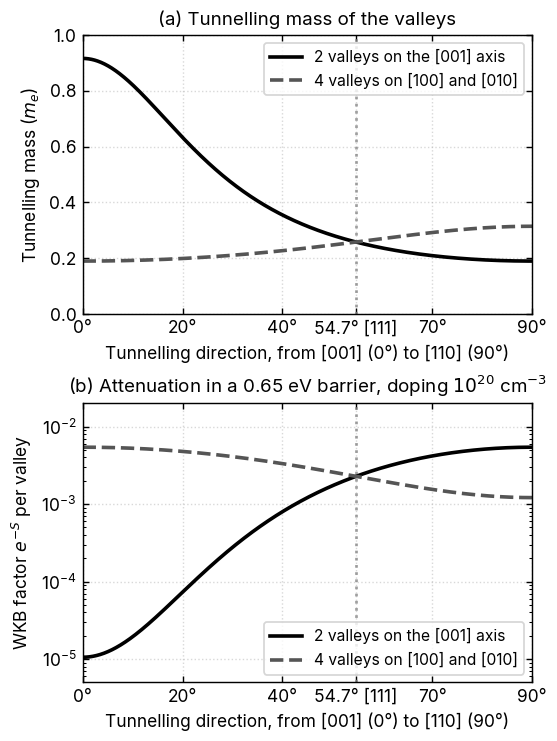

**1. These WKB estimates compare silicon contacts facing [001], [111] and [110]. Which face suits electrons from the two [001] valleys alone?**

[110]. The solid curve in (b) peaks there, where (a) shows these valleys at their lightest.

**2. Which face gives the least favoured valley its best chance?**

[111]. At the crossing all six valleys attenuate equally; on either side, one group falls below that level.

**3. Which face wins when the factors of all six valleys are added?**

[001]. Its four light valleys give about $4\times5.4\times10^{-3}=0.022$; the other two add almost nothing. For [110], the sum is $2\times5.4\times10^{-3}+4\times1.2\times10^{-3}\approx0.016$. Six times the crossing height puts [111] last: equal sharing costs total attenuation factor. This ranks contacts only if the metal has states at every valley's in-plane momentum; $e^{-S}$ is not a complete transmission probability.

**4. Double the barrier's thickness, keeping its height and shape. Does [001] extend its lead over [111]?**

Yes. Doubling $S$ squares each factor. Let $r$ be the dashed curve's left-end height divided by the crossing height. Neglecting the heavy valleys, the ratio of sums grows from $4r/6$ to $4r^2/6$, or from about 1.6 to 3.7. Thicker barriers reward a few light valleys more strongly.